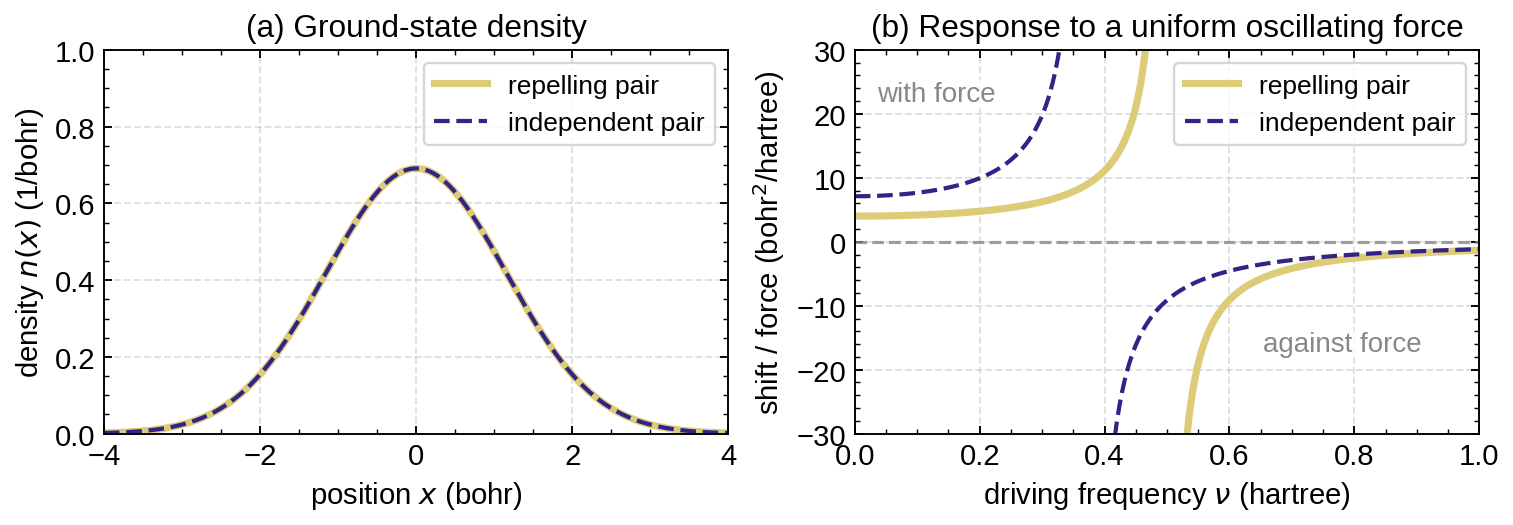

**Need.** Two opposite-spin particles of unit mass sit in a one-dimensional harmonic trap, and their ground-state density is the one in panel (a). Explanation A is a pair with harmonic repulsion; explanation B is an independent pair in a softer trap. Both reproduce the density exactly. Choose one driving frequency that decides between them when the strength of the uniform force is uncalibrated and only the phase of the cloud's motion can be trusted.

**Window.** The phase decides only where the two curves in panel (b) lie on opposite sides of zero, which is between their resonances. In this undamped model each curve follows

$$\frac{\text{shift}}{\text{force}}=\frac{1}{f^2-\nu^2},$$

with $f$ the resonance frequency and the force taken per particle. Hence $f^2$ is the mean of the squared frequencies at which a curve leaves the top of the frame and re-enters at the bottom. For the dashed curve these are about 0.33 and 0.415 hartree, so $f\approx0.375$ hartree. The same construction on the solid curve gives the upper edge of the window.

**Setting.** Moving right across the window strengthens A's response and weakens B's. The weaker of the two is therefore largest where the curves are equally far from zero:

$$\nu^2=\tfrac12\left(f_A^2+f_B^2\right).$$

**Choose $\nu=0.44$ hartree.** The nearer resonance is 0.06 hartree away, a tolerance of about 14% of the drive frequency. Read the two heights there: they are so nearly mirror images that amplitude would hardly separate A from B even with a calibrated force. The sign carries the whole answer.

**Operating conditions.** Linewidths must be well below 0.06 hartree, or damping blurs the phase contrast. Raise the drive over a time much longer than $1/0.06\approx17$ atomic units; a sudden start adds free oscillation at the resonance frequency and spoils the phase reading.

**Decision rule.** Motion with the force selects A; motion against it selects B.

**What the sign establishes.** A uniform force acts only on the centre of mass, which the repulsion leaves alone, so the solid curve's resonance is the bare trap frequency. In-phase motion thus says that the trap frequency exceeds 0.44 hartree. An independent pair in such a trap would have a central density of at least

$$2\sqrt{0.44/\pi}\approx0.75\ \text{bohr}^{-1}.$$

Compare that with the peak in panel (a). The real cloud is too low and broad for its trap, and within a harmonic trap this excess width is the evidence for repulsion. The drive measures the trap; the density then reveals the interaction.